# The rim of a plate-like oxygen precipitate: what the flat-face area leaves out

An oxide precipitate in silicon lowers its strain energy by flattening and pays for this with interface area. For a thin oblate spheroid this balance gives the aspect ratio

$$\beta_0=\left(\frac{s}{q\,w\,R}\right)^{3/5}.$$

One assumption behind this formula is that the interface consists of two flat discs, so that its area is $2\pi a^2$. Below, that area is replaced by the full area of the spheroid. The plate then comes out flatter, and the shift is calculated for a partly relaxed precipitate of equivalent radius 50 nm at 950 °C.

## Model and conventions

The precipitate is an oblate spheroid with two equal semi-axes $a$ and a short semi-axis $c$. Its aspect ratio is $\beta=c/a$, with $0<\beta<1$. The equivalent radius $R$ is that of the sphere with the same volume:

$$\tfrac43\pi a^2c=\tfrac43\pi R^3,\qquad a=R\,\beta^{-1/3},\qquad c=R\,\beta^{2/3}.$$

The premises are:

- The volume is fixed while the shape adjusts.
- The strain energy per precipitate volume is $q\,w\,\beta$. Here $w$ is an energy density that describes the misfit left after partial relaxation, and $q$ is a pure number. Neither depends on $\beta$.
- The interface energy per area, $s$, is the same on the faces and at the rim.

## Where the assumption enters

With the flat-face area, the shape-dependent energy is

$$E_0(\beta)=\tfrac43\pi R^3q\,w\,\beta+2\pi R^2s\,\beta^{-2/3}.$$

The second term is $2\pi a^2s$ with $a=R\beta^{-1/3}$. Setting the derivative to zero gives

$$\tfrac43\pi R^3q\,w-\tfrac43\pi R^2s\,\beta^{-5/3}=0,$$

and hence $\beta^{5/3}=s/(qwR)$, which is the formula for $\beta_0$. The second derivative of $E_0$ is positive, so this is a minimum.

The assumption therefore enters through the second term. At fixed volume, the flat-face area falls as $\beta^{-2/3}$ when the plate thickens. The curved surface adds area that grows with thickness, and this part is missing from the balance.

## The full area

Let $u=z/c$ be the scaled height above the mid-plane. The spheroid is a surface of revolution, and its area is

$$A=2\pi a^2\,g(\beta),\qquad g(\beta)=2\int_0^1\sqrt{u^2+\beta^2(1-u^2)}\;du .$$

For $\beta\to0$ the integrand becomes $u$ and $g\to1$, which recovers the two discs. With $e=\sqrt{1-\beta^2}$, the integral is

$$g(\beta)=1+\beta^2\Lambda(\beta),\qquad \Lambda(\beta)=\frac1e\ln\frac{1+e}{\beta}.$$

For a thin plate, $e=1+O(\beta^2)$, so

$$g(\beta)=1+\beta^2\ln\frac2\beta+O\!\left(\beta^4\ln\frac1\beta\right).$$

The first correction to the area is thus of second order in $\beta$, multiplied by a logarithm.

## The corrected balance

Divide the energy by $2\pi R^2s$ and use $qwR/s=\beta_0^{-5/3}$:

$$F(\beta)=\tfrac23\,\beta_0^{-5/3}\,\beta+\beta^{-2/3}g(\beta).$$

Here $\beta_0$ is shorthand for the flat-face result, and $\beta$ is the variable. The condition $F'(\beta)=0$ becomes

$$\left(\frac{\beta}{\beta_0}\right)^{5/3}=h(\beta),\qquad h(\beta)=g-\tfrac32\,\beta\,g'.$$

Differentiating the closed form of $g$ gives

$$h(\beta)=1-2\beta^2\Lambda+\frac{3\beta^2\,(1-\beta^2\Lambda)}{2(1-\beta^2)}.$$

The sign of the shift follows before any expansion. For each $u$ between 0 and 1, the integrand of $g$ is an increasing, convex function of $\beta$. Hence $g'>0$ and $g''>0$, and

$$h'=-\tfrac12g'-\tfrac32\beta g''<0 .$$

At the ends of the range, $h(0)=1$. For the sphere, $g(1)=2$ and $g'(1)=\tfrac43$, so $h(1)=0$. The left side of the balance rises from zero while $h$ falls from one to zero. There is one crossing between 0 and 1. Since $F'$ is negative below it and positive above it, the crossing is the minimum among oblate shapes. At the crossing $h<1$, so

$$\beta<\beta_0 .$$

Within this model, the full area makes the equilibrium precipitate flatter.

## The first correction

For small $\beta$,

$$h(\beta)=1-2\beta^2\left(\ln\frac2\beta-\frac34\right)+O\!\left(\beta^4\ln\frac1\beta\right).$$

Raise the balance to the power $3/5$. To this order, $\beta$ may be replaced by $\beta_0$ inside the correction:

$$\boxed{\;\beta\simeq\beta_0\,(1-\delta),\qquad \delta=\frac65\,\beta_0^2\left(\ln\frac{2}{\beta_0}-\frac34\right)\;}$$

The number $3/4$ has a direct origin. The leading energy missing from $E_0$, in units of $2\pi R^2s$, is $\beta^{4/3}\ln(2/\beta)$. Its slope is

$$\frac{d}{d\beta}\left[\beta^{4/3}\ln\frac2\beta\right]=\frac43\,\beta^{1/3}\left(\ln\frac2\beta-\frac34\right).$$

For a thin plate this slope is positive. The missing energy penalises thickening and moves the minimum towards smaller $\beta$.

The dimensions follow from fixed volume. To first order, the thickness $2c$ decreases by the fraction $\tfrac23\delta$ and the diameter $2a$ increases by $\tfrac13\delta$.

The minimum energy changes too. The flat-face minimum is $F=\tfrac53\beta_0^{-2/3}$. Because the energy is stationary there, the shape shift does not contribute at first order. The added area alone gives the relative increase

$$\frac{\Delta E}{E_0}\simeq\frac35\,\beta_0^2\ln\frac2{\beta_0}.$$

## Size of the correction at the stated radius

Take a model precipitate with $R=$ 50 nm at 950 °C. The parameters assumed for this temperature are $s=$ 0.4 J/m², $w=$ 6 × 10⁷ J/m³ for the partly relaxed state, and $q=$ 2. Temperature enters the shape through these parameters. The results below belong to this model.

The flat-face formula gives $\beta_0=$ 0.197. The first correction is a decrease of 7.30 %, which brings the aspect ratio to 0.183. Solving the full balance gives $\beta=$ 0.183, a decrease of 7.05 %.

| Quantity | Flat-face area | Full area |
|---|---:|---:|
| Aspect ratio $c/a$ | 0.197 | 0.183 |
| Thickness $2c$ (nm) | 33.9 | 32.2 |
| Diameter $2a$ (nm) | 172 | 176 |

The first-order estimate of the energy increase is 5.39 %. The full calculation gives 5.29 %.

## How the correction changes with radius

With $s$, $q$ and $w$ held fixed, $\beta_0$ varies as $R^{-3/5}$. The prefactor $\beta_0^2$ in $\delta$ therefore varies as $R^{-6/5}$, and the logarithm changes the dependence further. The same assumed parameters give:

| $R$ (nm) | $\beta_0$ | First-order decrease (%) | Full decrease (%) |
|---:|---:|---:|---:|
| 25 | 0.299 | 12.3 | 12.0 |
| 50 | 0.197 | 7.30 | 7.05 |
| 100 | 0.130 | 4.02 | 3.91 |
| 200 | 0.0857 | 2.12 | 2.08 |

In all four rows, the first-order decrease agrees with the full decrease to better than one tenth of the latter.

Towards small radii the full decrease keeps growing, whereas the first-order decrease passes through a maximum and then falls. Both are plotted against $R$ relative to the flat-face aspect ratio $\beta_0$, with $s=$ 0.4 J/m², $w=$ 6 × 10⁷ J/m³ and $q=$ 2 held fixed. At large radii the two curves nearly coincide, so the first correction serves for thin plates but not for the smallest, thicker precipitates shown.

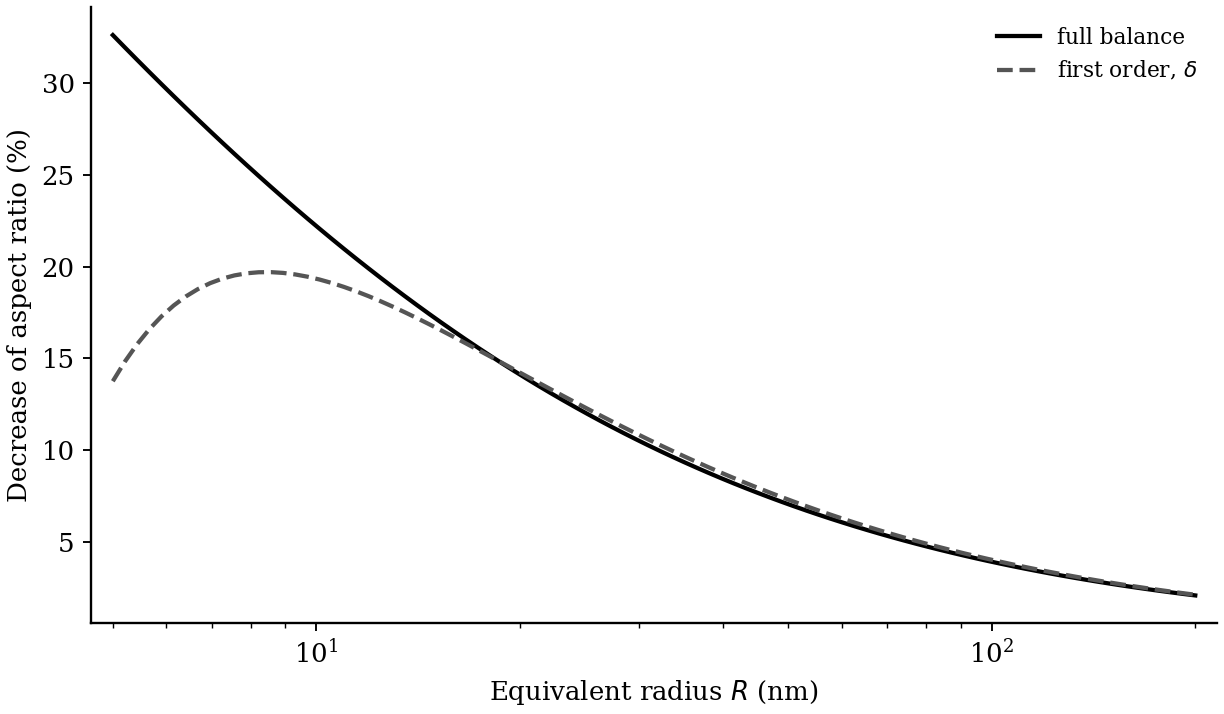

## Using the balance in reverse

Suppose that the aspect ratio and the equivalent radius are known, and the ratio $s/(qw)$ is wanted. The flat-face formula gives $R\beta^{5/3}$. The full balance gives

$$\frac{s}{q\,w}=\frac{R\,\beta^{5/3}}{h(\beta)}.$$

No root has to be found in this direction. Because $h<1$, the flat-face formula returns too small a ratio. For the model precipitate of radius 50 nm, its result is low by 11.5 %. This error exceeds that in the aspect ratio because the balance contains $\beta^{5/3}$.

## What the strain law must satisfy

The correction $\delta$ belongs to a strain energy strictly proportional to $\beta$. To see what this premise controls, let the strain energy per volume be $qw\beta(1+k\beta)$, with a constant $k$, and return to the flat-face area. The minimum then obeys

$$\beta^{5/3}(1+2k\beta)=\beta_0^{5/3},\qquad \beta\simeq\beta_0\left(1-\tfrac65\,k\,\beta_0\right).$$

This shift is of first order in $\beta_0$, while the area shift is of second order with a logarithm. In the limit $\beta_0\to0$, any fixed non-zero $k$ outweighs the area correction. The two first estimates have equal magnitude when

$$|k|=\beta_0\left(\ln\frac2{\beta_0}-\frac34\right),$$

which is 0.309 for the model precipitate of radius 50 nm. A positive $k$ adds to the flattening, and a negative $k$ opposes it.

A consistent calculation therefore proceeds in this order:

1. Find $\beta_0$ from $s$, $q$, $w$ and $R$.
2. Establish the coefficient $k$ of the strain law in use.
3. If $k=0$, apply $\delta$ or solve the full balance.
4. If $k\neq0$, put the strain term and the full area into the same energy and minimise their sum.

For the strain law $qw\beta$, replacing the two discs by the closed spheroid changes the equilibrium aspect ratio at 50 nm from 0.197 to 0.183.